# Exchange divergence and Wigner–Seitz weights in the cyclic cluster

## Conventions

A cyclic cluster is a supercell of a three-dimensional crystal with periodic boundary conditions. It has lattice vectors $\mathbf T$, reciprocal vectors $\mathbf G$ and volume $V$. It is neutral and holds $N_e$ valence electrons in closed shells. Its orbitals have $\mathbf k=0$ in the supercell, which corresponds to the $N_c$ wave vectors of the primitive zone with $e^{i\mathbf k\cdot\mathbf T}=1$.

The Hamiltonian is that of complete neglect of differential overlap (CNDO), with these premises:

- The atomic orbitals are real and orthonormal. Orbital $\mu$ is on atom $A$, orbital $\nu$ is on atom $B$, and $\mathbf r_{AB}$ points from $A$ to $B$.
- The electron repulsion $\gamma_{AB}(r)=\gamma_{BA}(r)$ depends on the distance and is finite at $r=0$. At large distance $r\gamma_{AB}\to\kappa=e^2/4\pi\varepsilon_0$.
- A core of charge $Z_B$ attracts an electron on another atom with the energy $-Z_B\gamma_{AB}$.
- The remaining one-electron elements $h_{\mu\nu}(\mathbf r)=h_{\nu\mu}(-\mathbf r)$ have convergent lattice sums and transform with the orbitals under the crystal's symmetry. The on-site diagonal element is defined to include $Z_A\gamma_{AA}(0)$.

The spin-summed density matrix of the supercell obeys $P^2=2P$ and $\operatorname{tr}P=N_e$. The net charge of an atom, in units of $e$, is $Q_B=Z_B-\sum_{\nu\in B}P_{\nu\nu}$. With every periodic image included, the Fock matrix is

$$F_{\mu\nu}=\sum_{\mathbf T}h_{\mu\nu}(\mathbf r_{AB}+\mathbf T)-\delta_{\mu\nu}\phi_A-\tfrac12P_{\mu\nu}S_{AB},\qquad S_{AB}=\sum_{\mathbf T}\gamma_{AB}(|\mathbf r_{AB}+\mathbf T|). \tag{1}$$

Here $\phi_A$ is the sum of $Q_B\gamma_{AB}$ over all atoms of the crystal, $A$ included. The exchange energy per supercell is $E_x=-\tfrac14\sum_{\mu\nu}P_{\mu\nu}^2S_{AB}$.

## Statement

**1. Divergence.** If the sum $S_{AB}$ is cut off at a radius $R_c$, then for $R_c\to\infty$

$$S_{AB}\sim D=\frac{2\pi\kappa R_c^2}{V},\qquad E_x\sim-\tfrac12N_eD. \tag{2}$$

To this order the occupied levels fall by $D$ and the empty levels stay in place.

**2. Weights.** Put $w(\mathbf r)=1/n$ if $\mathbf r$ is one of the $n$ equally short, shortest vectors of the set $\{\mathbf r+\mathbf T\}$, and $w=0$ otherwise. Thus $w=1$ inside the Wigner–Seitz cell of the superlattice, $w=1/n$ on its boundary and $w=0$ outside. With $\rho_{AB}$ the shortest length in $\{\mathbf r_{AB}+\mathbf T\}$, the cyclic-cluster Fock matrix is defined as

$$F_{\mu\nu}=\sum_{\mathbf T}w(\mathbf r_{AB}+\mathbf T)\,h_{\mu\nu}(\mathbf r_{AB}+\mathbf T)-\tfrac12P_{\mu\nu}\gamma_{AB}(\rho_{AB})-\delta_{\mu\nu}\Big[\sum_CQ_C\gamma_{AC}(\rho_{AC})+M_A\Big], \tag{3}$$

where $C$ runs over the atoms of the supercell. This matrix is finite and Hermitian. It is invariant under each space-group operation that leaves both the superlattice and $P$ invariant.

**3. Outside field.** Let the atoms outside the cell centred on $A$, and the fraction $1-w$ of each boundary atom, act as point charges. With zero macroscopic field and zero mean potential, their Madelung term is

$$M_A=\kappa\sum_CQ_C\,\psi(\mathbf r_{AC})-\kappa\sum_{C\ne A}\frac{Q_C}{\rho_{AC}}, \tag{4}$$

$$\psi(\mathbf r)=\sum_{\mathbf T}{}'\,\frac{\operatorname{erfc}(\eta|\mathbf r+\mathbf T|)}{|\mathbf r+\mathbf T|}+\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\eta^2}}{G^2}\cos(\mathbf G\cdot\mathbf r)-\frac{2\eta}{\sqrt\pi}\,\delta_{\mathbf r,0}. \tag{5}$$

The prime omits the term with $\mathbf r+\mathbf T=0$. The value of $M_A$ is independent of the Ewald parameter $\eta>0$.

## Proof

**Divergence.** For a primitive lattice vector $\mathbf R$, the finite set of wave vectors gives

$$P_{\mu\nu}(\mathbf R)=\frac1{N_c}\sum_{\mathbf k}P_{\mu\nu}(\mathbf k)\,e^{-i\mathbf k\cdot\mathbf R}.$$

Since $e^{i\mathbf k\cdot\mathbf T}=1$, it follows that $P_{\mu\nu}(\mathbf R+\mathbf T)=P_{\mu\nu}(\mathbf R)$. The density matrix therefore does not decay from image to image, and it factors out of the exchange sum as written in (1).

The number of images within a distance $r$ is $\frac{4\pi}{3}\,\frac{r^3}{V}+O(r^2)$. To leading order,

$$S_{AB}\sim\frac1V\int_0^{R_c}\frac{\kappa}{r}\,4\pi r^2\,dr=D$$

for every pair of atoms. The exchange matrix divided by $D$ then tends to $-P/2$, whose eigenvalue is $-1$ on occupied orbitals and $0$ on empty ones. The energy is $E_x\sim-\tfrac14D\operatorname{tr}P^2=-\tfrac12N_eD$.

**Weights.** The definition of $w$ gives three properties:

$$\sum_{\mathbf T}w(\mathbf r+\mathbf T)=1,\qquad w(-\mathbf r)=w(\mathbf r),\qquad w(g\mathbf r)=w(\mathbf r). \tag{6}$$

The first holds because $n$ images each carry $1/n$. The second holds because $-\mathbf T$ is a lattice vector whenever $\mathbf T$ is. The third holds for an orthogonal map $g$ of the superlattice onto itself, because $g$ preserves lengths.

All images with nonzero weight lie at the distance $\rho_{AB}$. By the first property the weighted form of $S_{AB}$ is therefore the single finite value $\gamma_{AB}(\rho_{AB})$, and the weighted cell around each atom is neutral.

Interchanging $\mu$ and $\nu$ and replacing $\mathbf T$ by $-\mathbf T$ leaves (3) unchanged, by the second property and $h_{\mu\nu}(\mathbf r)=h_{\nu\mu}(-\mathbf r)$. Hence $F$ is real and symmetric.

A space-group operation with rotational part $g$ permutes the atoms and turns each pair vector $\mathbf r$ into $g\mathbf r$. By the third property it carries the weighted images of one pair into those of the transformed pair, so the weighted $h$ is invariant. The quantities $\rho_{AB}$ and $\psi$ are unchanged, and so are the charges if $P$ is invariant. The exchange term multiplies each atom-pair block of $P$ by an invariant scalar, so all of $F$ is invariant.

**Outside field.** Split $1/r$ into $\operatorname{erfc}(\eta r)/r$ and $\operatorname{erf}(\eta r)/r$. The first part is summed directly. The second has the Fourier transform $4\pi e^{-G^2/4\eta^2}/G^2$ and is summed over $\mathbf G$ by Poisson's formula. Its value at $r=0$, which is $2\eta/\sqrt\pi$, is removed for the atom's own charge.

The $\mathbf G=0$ term multiplies $\sum_CQ_C=0$ and is dropped under the stated convention. The first sum in (4) is thus the potential of all other point charges, whatever $\eta$ is. The second sum removes the weighted inside charges, which (3) already counts through $\gamma$.

In the exchange sum of (1), the singular $\mathbf G=0$ term multiplies $P_{\mu\nu}$ in place of the total charge, and neutrality does not cancel it. The divergence (2) is this term of zero momentum transfer.

## The 16- and 64-atom diamond cells

Let $a$ be the cubic lattice constant and measure coordinates in units of $a/4$. Sublattice I has even coordinates whose sum is divisible by 4. Sublattice II is shifted by $(1,1,1)$, so the bond length is $d=\sqrt3\,a/4$.

The 16-atom cell has a face-centred cubic superlattice generated by vectors of type $(4,4,0)$, with $V=2a^3$. Its Wigner–Seitz cell is the rhombic dodecahedron $|x|+|y|\le4$, with the same bound for the other two coordinate pairs. The 64-atom cell has a simple cubic superlattice with $V=8a^3$, and its Wigner–Seitz cell is the cube $|x|,|y|,|z|\le4$. Both superlattices have full cubic symmetry.

The table lists the sites around an atom of sublattice I by the absolute values of their coordinates, up to order.

| Site | Sublattice | Number of sites | $n$, 16 atoms | $n$, 64 atoms |
|---|---|---|---|---|
| (0,0,0) | I | 1 | 1 | 1 |
| (1,1,1) | II | 4 | 1 | 1 |
| (2,2,0) | I | 12 | 2 | 1 |
| (3,1,1) | II | 12 | 3 | 1 |
| (4,0,0) | I | 6 | 6 | 2 |
| (3,3,1) | II | 12 | outside | 1 |
| (4,2,2) | I | 24 | outside | 2 |
| (3,3,3) | II | 4 | outside | 1 |
| (4,4,0) | I | 12 | outside | 4 |
| (4,4,4) | I | 8 | outside | 8 |

The weights add up to 8 per sublattice in the smaller cell and 32 in the larger, as (6) requires.

## A model with two orbitals per bond

Each atom has $Z=4$ and four $sp^3$ hybrids. The two hybrids that point along one bond are coupled by $h=-t$ with $t>0$, and all other off-diagonal elements of $h$ vanish. The diagonal elements are $-\Delta$ on sublattice I and $+\Delta$ on II. The choice $\Delta=0$ has diamond symmetry, while $\Delta>0$ produces charges and a Madelung field. The repulsion is $U$ on one atom, $\gamma_1$ between nearest neighbours and $\kappa/r$ beyond.

The assumed parameters are $a$ = 3.6 Å, $t$ = 4 eV, $U$ = 11 eV and $\gamma_1$ = 7 eV. All numbers below belong to this model.

### Infinite crystal

Take a density matrix made of one block per bond,

$$P=\begin{pmatrix}1+p&b\\ b&1-p\end{pmatrix},\qquad b=\sqrt{1-p^2},$$

which satisfies $P^2=2P$. The charges are $Q_{\rm I}=-4p$ and $Q_{\rm II}=4p$. Their Coulomb sum is $\phi_{\rm I}=-\phi_{\rm II}=-4pJ$, with

$$J=U-4\gamma_1+(4-\alpha_M)\frac{\kappa}{d}. \tag{7}$$

The Madelung constant is $\alpha_M=d\,[\psi(\mathbf d)-\psi(0)]$, where $\mathbf d$ is a bond vector and (5) is evaluated for the primitive cell. This gives $\alpha_M$ = 1.6381 and $J$ = 4.82 eV.

Neither $h$ nor $P$ connects different bonds, so the Fock matrix has the same block form:

$$F=\begin{pmatrix}-\Delta+4pJ-\tfrac12(1+p)U&-t-\tfrac12b\gamma_1\\ -t-\tfrac12b\gamma_1&\Delta-4pJ-\tfrac12(1-p)U\end{pmatrix}. \tag{8}$$

In Pauli matrices, $P=1+p\sigma_z+b\sigma_x$ and $F=-U/2-X\sigma_z-Y\sigma_x$, with $X=\Delta-(4J-U/2)p$ and $Y=t+b\gamma_1/2$. The matrix $P$ is twice the projector on the lower level when $(X,Y)=\tfrac12E_g\,(p,b)$, where $E_g>0$ is the gap. The two components give

$$E_g=\frac{2t}{b}+\gamma_1,\qquad \Delta=p\Big(\frac tb+K\Big),\qquad K=4J-\frac{U-\gamma_1}{2}. \tag{9}$$

Here $K$ = 17.3 eV is positive, so $\Delta$ rises monotonically with $p$ and fixes it uniquely. For $\Delta=0$ the solution is $p=0$, with $E_g=2t+\gamma_1$ = 15 eV. Its exchange energy per bond is $-(U+\gamma_1)/2$ = −9 eV.

### Supercell with all images

For $\Delta=0$ and $p=0$, equation (1) replaces $U$ in (8) by $S_0=\sum_{\mathbf T}\gamma(|\mathbf T|)$ and $\gamma_1$ by $S_1=\sum_{\mathbf T}\gamma(|\mathbf d+\mathbf T|)$. The levels become

$$\varepsilon_{\rm occ}=-t-\tfrac12(S_0+S_1),\qquad \varepsilon_{\rm empty}=t+\tfrac12(S_1-S_0).$$

The gap is $2t+S_1$, and the exchange energy per bond is $-\tfrac12(S_0+S_1)$. With $S_0\sim S_1\sim D$, the occupied level falls by $D$ and $D$ cancels in the empty level. The energy of the two electrons in a bond goes as $-D$, in agreement with (2).

Direct summation compares with the leading term as follows, in eV.

| $R_c/a$ | $S_1$, 16 atoms | $D$, 16 atoms | $S_1$, 64 atoms | $D$, 64 atoms |
|---|---|---|---|---|
| 2 | 47.7 | 50.3 | 13.7 | 12.6 |
| 4 | 197.6 | 201.1 | 48.4 | 50.3 |
| 8 | 803.2 | 804.2 | 200.1 | 201.1 |

At $R_c=8a$ the gap has reached 811 eV in the 16-atom cell and 208 eV in the 64-atom cell. The larger cell divides $D$ by 4 and leaves the growth as $R_c^2$ unchanged.

Two parallel lines of slope 2 show the leading term $D$ against $R_c/a$ on logarithmic axes, for the 16- and 64-atom cells with $a$ = 3.6 Å. The direct sums $S_1$, drawn as points, approach these lines as the cutoff grows. The horizontal line marks the finite value $\gamma_1$ = 7 eV that the weights of (3) give in both cells.

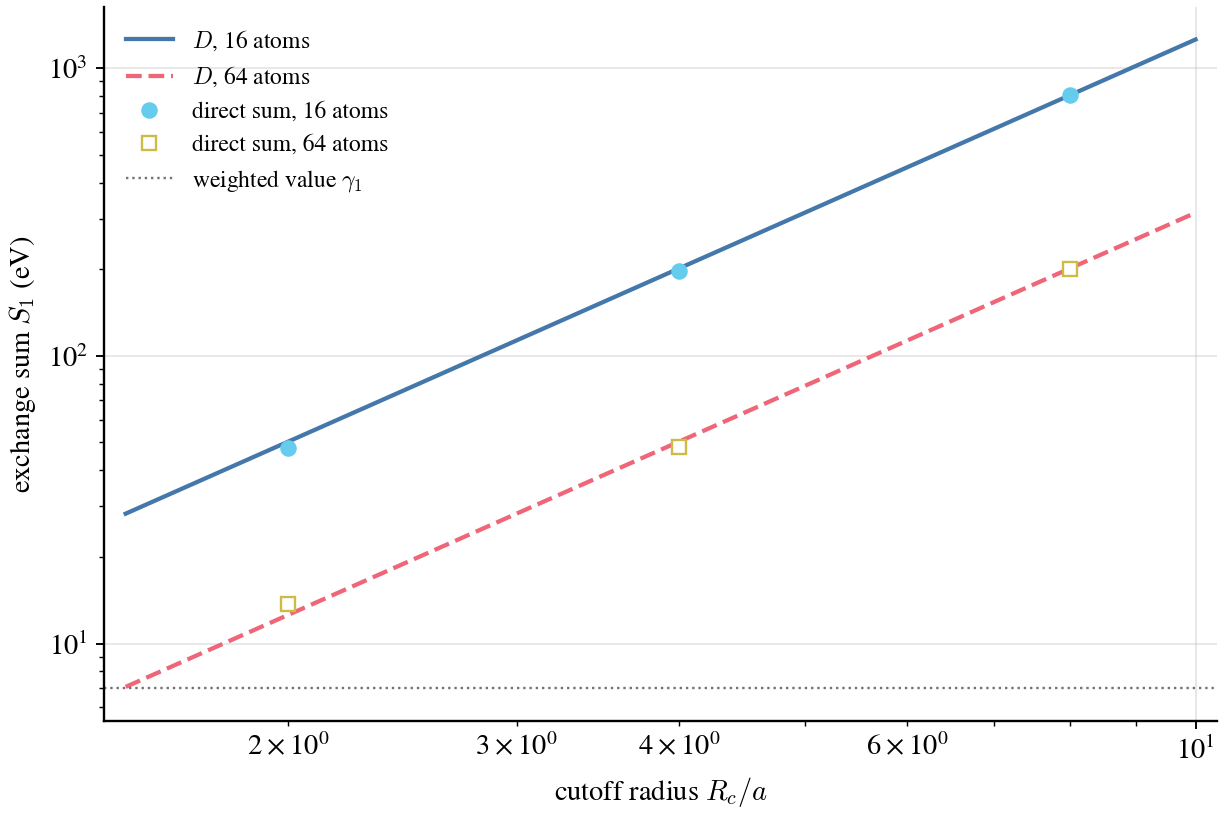

### Boundary weights in the two-atom cell

If the supercell is the primitive cell, the four neighbours of an atom are images of one another and lie on the Wigner–Seitz boundary, so $n=4$. Give them trial weights $w_1,\dots,w_4$ and build $F$ for $\Delta=0$, $p=0$.

The coupling $-t$ in block $i$ comes from image $i$ alone, while exchange collects all four images. The level splitting of block $i$ is therefore

$$E_i=2t\,w_i+\gamma_1\sum_{j=1}^4w_j.$$

| Weights | $E_1$ in eV | $E_2=E_3=E_4$ in eV | Consequence |
|---|---|---|---|
| $(1,1,1,1)$ | 36 | 36 | exchange counted four times |
| $(1,0,0,0)$ | 15 | 7 | tetrahedral symmetry broken |
| $(\tfrac14,\tfrac14,\tfrac14,\tfrac14)$ | 9 | 9 | symmetric, exchange counted once |

Symmetry requires equal weights, and counting the atom once requires their sum to be 1. Together these conditions force $w_i=1/4$. The splitting is then $t/2+\gamma_1$, which differs from the crystal's gap because the bond itself lies on the boundary.

### Weighted 16- and 64-atom cells

In both larger cells the bond lies inside the Wigner–Seitz cell and has $w=1$. The one-electron and exchange terms of (3) then equal those of (8).

For the Coulomb term define $\alpha_{\rm in}=\sum(\pm)\,w\,d/r$ over the sites other than the centre, with $+$ for sublattice II and $-$ for I. The table of sites gives

$$\alpha_{\rm in}^{(16)}=4-6\sqrt{\tfrac38}+4\sqrt{\tfrac3{11}}-\sqrt{\tfrac3{16}},$$

$$\alpha_{\rm in}^{(64)}=4-12\sqrt{\tfrac38}+12\sqrt{\tfrac3{11}}-3\sqrt{\tfrac3{16}}+12\sqrt{\tfrac3{19}}-12\sqrt{\tfrac18}+\tfrac43-3\sqrt{\tfrac3{32}}-\tfrac14.$$

The inside sum in (3) is $Q_{\rm I}J_{\rm in}$, and (4) gives $M_{\rm I}=Q_{\rm I}J_{\rm out}$, where

$$J_{\rm in}=U-4\gamma_1+(4-\alpha_{\rm in})\frac\kappa d,\qquad J_{\rm out}=(\alpha_{\rm in}-\alpha_M)\frac\kappa d.$$

| Cell | $\alpha_{\rm in}$ | $J_{\rm in}$ in eV | $J_{\rm out}$ in eV | Sum in eV |
|---|---|---|---|---|
| 16 atoms | 1.982 | 1.64 | 3.17 | 4.82 |
| 64 atoms | 2.310 | -1.39 | 6.20 | 4.82 |

The outside term is larger in the 64-atom cell than in the 16-atom cell, and omitting it there would reverse the sign of $J$. When it is included, $\alpha_{\rm in}$ cancels and $J_{\rm in}+J_{\rm out}$ equals $J$ of (7).

Equation (3) thus reproduces the infinite-crystal Fock block (8) exactly in both cells, for every $p$. For an assumed $\Delta$ = 2 eV, equation (9) gives $p$ = 0.0939, a charge $Q_{\rm II}$ = 0.376 and a gap of 15.04 eV in the 16-atom cell, the 64-atom cell and the infinite crystal alike.